# Which change slows the tree most?

A copper trunk runs from an ideal voltage source through resistance $r_1$ to a junction, node 1. There it splits. A second copper segment $r_2$ leads to the trunk end, node 2, and a tungsten via $r_v$ leads to a leaf, node 3. Each node $k$ has a capacitor $C_k$ to ground.

The model's assumed values are $r_1=$ 100 Ω, $r_2=$ 100 Ω, $r_v=$ 1000 Ω, $C_1=$ 2 fF, $C_2=$ 2 fF and $C_3=$ 1 fF.

**The question.** One change is made at a time. How do the sum of the natural time constants and the slowest one, $\tau_1$, respond?

## The tool

Take any tree of $N$ nodes with positive resistances and a positive grounded capacitor at each node. Set the source to zero and let the nodes discharge. The current leaving capacitor $j$ is $-C_j\dot v_j$, and it flows along the path from $j$ to the source. Hence

$$v_k=-\sum_j R_{kj}C_j\dot v_j ,$$

where $R_{kj}$ is the resistance shared by the source paths of $k$ and $j$. A mode $v=u\,e^{-t/\tau}$ obeys $\mathbf{RC}\,u=\tau u$, with $\mathbf C$ the diagonal matrix of the $C_k$.

**Pause.** Which property of $\mathbf{RC}$ gives the sum of the $\tau$ without solving for any of them?

The trace:

$$\sum_{n=1}^N\tau_n=T_P=\sum_k R_{kk}C_k .$$

The $\tau_n$ are also the eigenvalues of the symmetric, positive definite matrix $\mathbf A=\mathbf C^{1/2}\mathbf R\,\mathbf C^{1/2}$, so all are positive. The largest is at least the mean and at most the sum: $T_P/N\le\tau_1\le T_P$.

Raising a resistance adds a positive semidefinite matrix to $\mathbf A$, so no $\tau_n$ falls. Therefore $0\le\Delta\tau_1\le\Delta T_P$ for such a change.

For our tree,

$$T_P=r_1C_1+(r_1+r_2)C_2+(r_1+r_v)C_3 ,$$

which is 1.70 ps. Diagonalisation gives $\tau_1=$ 1.16 ps, between $T_P/3=$ 0.567 ps and $T_P$.

## Change 1: a more resistive via

Add 1000 Ω to $r_v$. **Predict:** which terms of $T_P$ respond?

**Reasoning.** The via lies on the leaf's path alone, so $\Delta T_P=C_3\,\Delta r$. The largest eigenvalue of $\mathbf A$ is at least its diagonal entry $A_{33}=(r_1+r_v)C_3$. Thus $T_P-\tau_1$ lies between 0 and $D=r_1C_1+(r_1+r_2)C_2$, which does not contain $r_v$. It follows that

$$C_3\,\Delta r-D\le\Delta\tau_1\le C_3\,\Delta r .$$

**Calculation.** The sum rises by 1 ps. The slowest time constant must rise by between 0.400 and 1 ps; diagonalisation gives 0.963 ps.

## Change 2: the same resistance in the trunk

Restore the via and add 1000 Ω to $r_1$ instead. **Predict:** is the effect on the sum equal, smaller or larger?

**Reasoning.** Every source path contains $r_1$, so

$$\Delta T_P=(C_1+C_2+C_3)\,\Delta r .$$

This exceeds the first change by the factor $(C_1+C_2+C_3)/C_3=$ 5.0. All entries of $\mathbf{RC}$ are positive and all rise, so by the Perron–Frobenius theorem $\tau_1$ rises too.

**Calculation.** The sum rises by 5 ps and $\tau_1$ by 4.65 ps.

The plot below shows the increases in $T_P$ and $\tau_1$ as $\Delta r$ is added either to the trunk segment $r_1$ or to the via, with all other resistances and capacitances at their assumed values. For the via the two increases nearly coincide. For the trunk both are larger, and $\Delta\tau_1$ starts with a gentler slope than $\Delta T_P$ and then steepens.

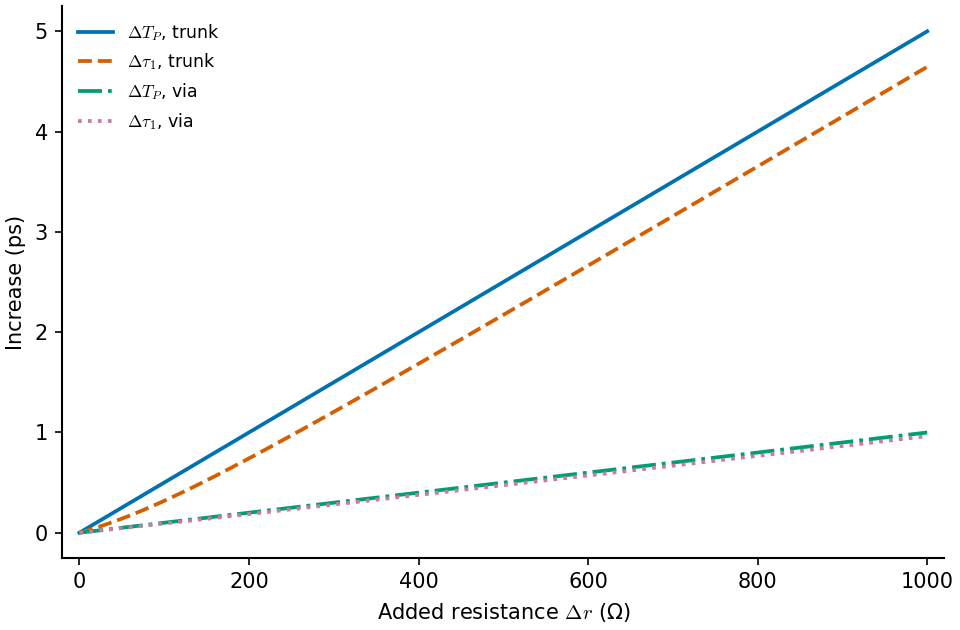

## Change 3: capacitance moved across the via

Restore $r_1$. Move $\delta=$ 0.5 fF from the leaf to the junction, leaving the total capacitance unchanged. **Predict:** does anything change?

**Reasoning.** The moved capacitance no longer discharges through the via, so

$$\Delta T_P=(R_{11}-R_{33})\,\delta=-r_v\delta .$$

For the sign of $\Delta\tau_1$, let $u'$ be the slowest mode after the move. Perron–Frobenius lets us take its voltages positive. Current leaves the leaf through the via, so $u'_3>u'_1$. With $\mathbf G=\mathbf R^{-1}$, the old $\tau_1$ is the maximum of $u^{\mathsf T}\mathbf C u/u^{\mathsf T}\mathbf G u$. Inserting $u'$ gives

$$\tau_1\ge\tau_1'+\delta\,\frac{u_3'^2-u_1'^2}{u'^{\mathsf T}\mathbf G u'}>\tau_1' .$$

The slowest time constant falls.

**Calculation.** The sum changes by −0.500 ps and $\tau_1$ by −0.459 ps.

## Change 4: a longer open line

Now take a uniform line alone, driven at $x=0$ and open at $x=\ell$, with total resistance $R$ and capacitance $C$. Its voltage obeys $(RC/\ell^2)\,\partial_t v=\partial_x^2v$. The conditions $v(0)=0$ and $\partial_xv(\ell)=0$ select $\sin[(2n-1)\pi x/2\ell]$, so

$$\tau_n=\frac{4RC}{(2n-1)^2\pi^2},\qquad \sum_{n=1}^{\infty}\tau_n=\frac{RC}{2},\qquad \tau_1=\frac{4RC}{\pi^2}.$$

**Predict:** what happens when $\ell$ doubles at fixed resistance and capacitance per length?

**Reasoning.** $R$ and $C$ both double, so every $\tau_n$ and their sum grow fourfold.

**Calculation.** In units of the original $RC$, the sum goes from 1/2 to 2 and $\tau_1$ from 0.405 to 1.62. The slowest mode's share of the sum stays at $8/\pi^2=$ 0.811.